# Appendix: Bruggeman analysis of mixed amorphous and microcrystalline silicon

## 1. Conventions and mixture rule

Fields vary as $e^{-i\omega t}$ with $\omega>0$, so a passive medium has $\operatorname{Im}\varepsilon\ge 0$. Permittivities are relative to $\varepsilon_0$. Phase 1, with volume fraction $f$, consists of microcrystalline silicon grains; phase 2, with fraction $1-f$, is amorphous silicon. Both phases are isotropic. The grains are treated as spheres small enough for the quasistatic field to apply, and each sees its surroundings as a homogeneous medium of the unknown permittivity $\varepsilon$.

A sphere of permittivity $\varepsilon_j$ in such a medium, under a uniform far field $E_0$, has the uniform internal field

$$E_j=\frac{3\varepsilon}{\varepsilon_j+2\varepsilon}\,E_0 .$$

Self-consistency requires the volume average of the internal fields to equal $E_0$:

$$f\,\frac{3\varepsilon}{\varepsilon_1+2\varepsilon}+(1-f)\,\frac{3\varepsilon}{\varepsilon_2+2\varepsilon}=1. \tag{1}$$

Since $1-3\varepsilon/(\varepsilon_j+2\varepsilon)=(\varepsilon_j-\varepsilon)/(\varepsilon_j+2\varepsilon)$, this is the Bruggeman condition

$$f\,\frac{\varepsilon_1-\varepsilon}{\varepsilon_1+2\varepsilon}+(1-f)\,\frac{\varepsilon_2-\varepsilon}{\varepsilon_2+2\varepsilon}=0. \tag{2}$$

Multiplication by both denominators gives

$$2\varepsilon^2-b\,\varepsilon-\varepsilon_1\varepsilon_2=0,\qquad b=(3f-1)\varepsilon_1+(2-3f)\varepsilon_2, \tag{3}$$

$$\varepsilon=\frac{b+\sqrt{b^2+8\varepsilon_1\varepsilon_2}}{4}, \tag{4}$$

where the sign of the complex square root is chosen so that the mixture is passive.

## 2. The passive root is unique

Let $\operatorname{Im}\varepsilon_1>0$ and $\operatorname{Im}\varepsilon_2>0$. Equation (3) has no root at $\varepsilon=0$, because $\varepsilon_1\varepsilon_2\ne0$. For a real nonzero $\varepsilon$ the denominators in (1) are nonzero, and

$$\operatorname{Im}\frac{3\varepsilon}{\varepsilon_j+2\varepsilon}=-\frac{3\varepsilon\,\operatorname{Im}\varepsilon_j}{|\varepsilon_j+2\varepsilon|^2}$$

has the same sign for both phases. The left side of (1) then has a nonzero imaginary part and cannot equal 1. Hence no root of (3) is real for $0\le f\le1$.

At $f=1$ the roots are $\varepsilon_1$ and $-\varepsilon_2/2$, one in each half-plane. The roots move continuously with $f$ and never cross the real axis, so exactly one root has $\operatorname{Im}\varepsilon>0$ at every $f$.

The conduction problem needs the case of a lossless phase 2, with $\varepsilon_2$ real and positive. For $0<f<1$, phase 1 alone still makes the imaginary part of (1) nonzero at real nonzero $\varepsilon$. The remaining candidate, $\varepsilon=-\varepsilon_2/2$, is excluded because the product of (2) with its denominators equals $\tfrac32(1-f)\varepsilon_2(\varepsilon_1-\varepsilon_2)\neq0$ there. Letting $\operatorname{Im}\varepsilon_2$ fall to zero therefore leaves one root in each half-plane.

## 3. Static conduction and its threshold

Define the complex conductivity $\kappa=-i\omega\varepsilon_0\varepsilon$. A phase with static conductivity $\sigma_j$ and static permittivity $\varepsilon_{js}$ has $\kappa_j=\sigma_j-i\omega\varepsilon_0\varepsilon_{js}$. Every term of (3) is of second degree in the permittivities, so the same equation holds for $\kappa$:

$$2\kappa^2-\big[(3f-1)\kappa_1+(2-3f)\kappa_2\big]\kappa-\kappa_1\kappa_2=0.$$

Let phase 1 conduct and phase 2 insulate, $\sigma_2=0$. As $\omega\to0$, $\kappa_1\to\sigma_1$ and $\kappa_2\to0$, and the two roots tend to

$$0\qquad\text{and}\qquad \tfrac12(3f-1)\sigma_1 .$$

Passivity means $\operatorname{Re}\kappa>0$ at finite $\omega$. For $f>1/3$ the second root has a positive limit. It is passive at sufficiently low frequency, and by uniqueness it is the physical one. For $f<1/3$ its limit is negative, so the physical root is the one that tends to zero. At $f=1/3$ both limits vanish. Thus

$$\sigma=\begin{cases}\tfrac12(3f-1)\,\sigma_1, & f>1/3,\\[2pt] 0, & f\le 1/3.\end{cases} \tag{5}$$

Below the threshold the film still has a finite static permittivity. Inserting $\varepsilon=\varepsilon^{(0)}+c/\varepsilon_1+\dots$ into (3) for large $|\varepsilon_1|$ gives, at order $\varepsilon_1$, $(1-3f)\varepsilon^{(0)}=\varepsilon_2$. At the next order,

$$2\big(\varepsilon^{(0)}\big)^2+(1-3f)c-(2-3f)\varepsilon_2\varepsilon^{(0)}=0 .$$

With $\varepsilon_2=\varepsilon_{2s}$ the result is

$$\varepsilon\simeq\frac{\varepsilon_{2s}}{1-3f}-\frac{9f(1-f)\,\varepsilon_{2s}^2}{(1-3f)^3\,\varepsilon_1},\qquad f<1/3. \tag{6}$$

## 4. Data and unknowns

The readings below were made for this exercise and rounded as data are. Three films, A, B and C, contain the same two phases in different proportions. Ellipsometry at one photon energy gives their complex permittivity, and a static current measurement gives their conductivity.

| Film | $\operatorname{Re}\varepsilon$ | $\operatorname{Im}\varepsilon$ | Static conductivity (S/m) |
|---|---:|---:|---:|
| A | 26.3 | 32.2 | 0.112 |
| B | 19.6 | 29.8 | 0.0345 |
| C | 13.9 | 27.3 | none resolved |

Each real and each imaginary part has a standard uncertainty $u$ of 0.1. Each listed conductivity has a relative standard uncertainty $r$ of 3%. All these errors are independent and have zero mean. Film C also has a real permittivity of 30.1, with standard uncertainty 0.3, at a frequency of 10000 Hz.

The constituent permittivities at the photon energy of the ellipsometer are assumed model parameters: $\varepsilon_1$ is 35 + 35i and $\varepsilon_2$ is 10 + 25i. The amorphous phase is taken as an insulator.

The unknowns are the three fractions $f_A,f_B,f_C$, the grain conductivity $\sigma_1$, and the static permittivity $\varepsilon_{2s}$ of the amorphous phase. The position of the threshold is also inferred from the data, as a test of (5).

## 5. Fractions from the optical data

Equation (2) is linear in $f$. Solving it gives

$$f=F(\varepsilon)=\frac{(\varepsilon-\varepsilon_2)(\varepsilon_1+2\varepsilon)}{3\varepsilon(\varepsilon_1-\varepsilon_2)}. \tag{7}$$

For error-free data on a Bruggeman mixture, $F$ is real. A measured value $\varepsilon_m=\varepsilon(f)+\delta$ gives a complex number. Differentiating (7) and inverting the derivative yields

$$\varepsilon'(f)=\frac{1}{F'(\varepsilon)}=\frac{3(\varepsilon_1-\varepsilon_2)\,\varepsilon^2}{2\varepsilon^2+\varepsilon_1\varepsilon_2}, \tag{8}$$

so to first order

$$F(\varepsilon_m)=f+\frac{\delta}{\varepsilon'(f)} .$$

The real part of this expression is the least-squares estimate. Minimising $|\delta-\varepsilon'(f)\,\Delta f|^2$ over real $\Delta f$ gives

$$\Delta f=\frac{\operatorname{Re}\big[\varepsilon'^{*}\delta\big]}{|\varepsilon'|^2}=\operatorname{Re}\frac{\delta}{\varepsilon'} .$$

The real and imaginary parts of $\delta$ are independent with equal variance $u^2$. Division by $\varepsilon'$ rotates this error in the complex plane and scales it by $1/|\varepsilon'|$. The real and imaginary parts of $F(\varepsilon_m)$ are therefore uncorrelated, and each has the standard uncertainty

$$u_f=\frac{u}{|\varepsilon'(f)|}. \tag{9}$$

The real part estimates the fraction, and the imaginary part tests the mixture model with the same uncertainty. Evaluating (8) at the measured permittivities gives:

| Film | $\operatorname{Re}F$ | $\operatorname{Im}F$ | $u_f$ |
|---|---:|---:|---:|
| A | 0.7030 | -0.0014 | 0.0034 |
| B | 0.4479 | -0.0001 | 0.0038 |
| C | 0.2002 | 0.0024 | 0.0042 |

Each imaginary part is smaller in magnitude than its standard uncertainty, so the optical data are consistent with the model. Inserting the inferred $f_A$ into (4) returns a permittivity of 26.29 + 32.24i for film A. The other root has a negative imaginary part and is rejected.

Films A and B lie above $1/3$. Film C lies below it by 32 standard uncertainties. Equation (5) therefore assigns film C zero static conductivity, in agreement with the absence of a resolved current.

## 6. Grain conductivity and threshold

For each conducting film, (5) gives

$$\sigma_1=\frac{2\sigma}{3f-1},\qquad \frac{\delta\sigma_1}{\sigma_1}=\frac{\delta\sigma}{\sigma}-\frac{3\,\delta f}{3f-1}.$$

The optical and electrical errors are independent, so

$$\left(\frac{u_{\sigma_1}}{\sigma_1}\right)^2=r^2+\left(\frac{3u_f}{3f-1}\right)^2 . \tag{10}$$

At fixed $u_f$ the second term diverges as $f$ approaches $1/3$ from above. An optical error that is harmless well above the threshold thus becomes a large conductivity error close to it.

Film A gives 0.202 ± 0.0063 S/m. Film B gives 0.201 ± 0.0089 S/m, with the larger relative uncertainty. The two values differ by less than the uncertainty of their difference. Their mean with weights $w_k=1/u_{\sigma_1,k}^2$ has standard uncertainty $(w_A+w_B)^{-1/2}$, which yields

$\sigma_1$ = 0.202 ± 0.0052 S/m.

The threshold can be left free by replacing (5) with a line $\sigma\propto f-f_c$. Two films determine its intercept:

$$f_c=\frac{\sigma_A f_B-\sigma_B f_A}{\sigma_A-\sigma_B}. \tag{11}$$

The derivatives with respect to the fractions are $\sigma_A/(\sigma_A-\sigma_B)$ for $f_B$ and $-\sigma_B/(\sigma_A-\sigma_B)$ for $f_A$. For the conductivities,

$$\frac{\partial f_c}{\partial\ln\sigma_A}=-\frac{\partial f_c}{\partial\ln\sigma_B}=\frac{\sigma_A\sigma_B(f_A-f_B)}{(\sigma_A-\sigma_B)^2}.$$

The two are opposite because a common scale factor in the conductivities leaves (11) unchanged. Adding the independent contributions in quadrature,

$$u_{f_c}^2=\frac{\sigma_A^2u_{f_B}^2+\sigma_B^2u_{f_A}^2}{(\sigma_A-\sigma_B)^2}+2r^2\left[\frac{\sigma_A\sigma_B(f_A-f_B)}{(\sigma_A-\sigma_B)^2}\right]^2 .$$

The result, $f_c$ = 0.334 ± 0.009, agrees with $1/3$ within one standard uncertainty.

The test of the threshold law (5) against the readings is shown by plotting the static conductivity against the microcrystalline fraction, with $\sigma_1$ held at the weighted mean of 0.202 S/m. Films A and B lie close to the rising line, which starts from zero at $f=1/3$. The marked fraction of film C, for which no current was resolved, lies on the insulating side.

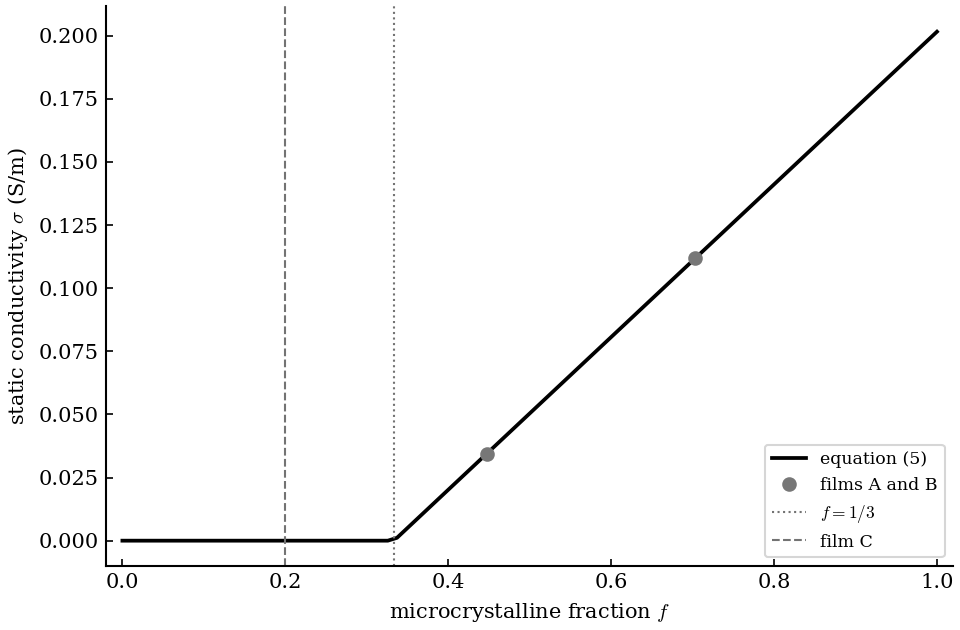

## 7. Amorphous permittivity from the insulating film

The leading term of (6) gives

$$\varepsilon_{2s}=(1-3f_C)\,\varepsilon_C,\qquad \left(\frac{u_{\varepsilon_{2s}}}{\varepsilon_{2s}}\right)^2=\left(\frac{u_{\varepsilon_C}}{\varepsilon_C}\right)^2+\left(\frac{3u_{f_C}}{1-3f_C}\right)^2, \tag{12}$$

where $\varepsilon_C$ is the low-frequency reading. The inferred value is $\varepsilon_{2s}$ = 12.0 ± 0.40.

The use of the leading term is checked with the grain conductivity found above. The grains of film C are given the same $\sigma_1$ and the compiled static dielectric constant of bulk silicon, 11.7 at 300 K (Ioffe Institute). Their permittivity at the measuring frequency is then $\varepsilon_{1s}+i\sigma_1/(\omega\varepsilon_0)$. With its conduction part inserted for $\varepsilon_1$, the second term of (6) is positive imaginary:

$$\operatorname{Im}\varepsilon_C\simeq\frac{9f_C(1-f_C)\,\varepsilon_{2s}^2\,\omega\varepsilon_0}{(1-3f_C)^3\,\sigma_1}.$$

Its value is 0.0090, smaller than the uncertainty of the low-frequency reading. The full root (4), evaluated with the complete grain permittivity, reproduces the real reading to within one part in ten thousand.

## 8. Errors shared by all films

The uncertainties so far hold the constituent permittivities fixed. At a fixed measured $\varepsilon$, (7) gives

$$\frac{\partial F}{\partial\varepsilon_1}=-\frac{(\varepsilon-\varepsilon_2)(\varepsilon_2+2\varepsilon)}{3\varepsilon(\varepsilon_1-\varepsilon_2)^2},\qquad
\frac{\partial F}{\partial\varepsilon_2}=\frac{(\varepsilon-\varepsilon_1)(\varepsilon_1+2\varepsilon)}{3\varepsilon(\varepsilon_1-\varepsilon_2)^2}. \tag{13}$$

The first derivative vanishes for a purely amorphous film, the second for a purely microcrystalline one. An error in $\varepsilon_2$ thus enters through the amorphous content, and an error in $\varepsilon_1$ through the crystalline content.

Let one constituent permittivity be raised by an assumed real amount of 0.5. The first-order changes of the inferred fractions are:

| Film | $\varepsilon_1$ raised | $\varepsilon_2$ raised |
|---|---:|---:|
| A | -0.0104 | -0.0059 |
| B | -0.0066 | -0.0109 |
| C | -0.0029 | -0.0157 |

These changes are correlated between films and must be carried through with their signs. For the raised $\varepsilon_2$, and with the weights of Section 6 held fixed, the first-order consequences are

$$\Delta\sigma_1=-\frac{1}{w_A+w_B}\sum_{k=A,B}w_k\,\sigma_{1,k}\,\frac{3\,\Delta f_k}{3f_k-1},$$

$$\Delta f_c=\frac{\sigma_A\,\Delta f_B-\sigma_B\,\Delta f_A}{\sigma_A-\sigma_B},\qquad \Delta\varepsilon_{2s}=-3\,\varepsilon_C\,\Delta f_C .$$

| Quantity | Inferred value | Standard uncertainty from readings | Change for raised $\varepsilon_2$ |
|---|---:|---:|---:|
| $\sigma_1$ (S/m) | 0.2016 | 0.0052 | 0.0086 |
| $f_c$ | 0.3343 | 0.0090 | -0.0132 |
| $\varepsilon_{2s}$ | 12.02 | 0.40 | 1.42 |

In all three rows the change exceeds, in magnitude, the standard uncertainty from the readings. For a constituent error of this size, the reference permittivity of the amorphous phase limits the inferred parameters more than the scatter of the readings does. The inferred values are those of the model with the assumed constituent permittivities.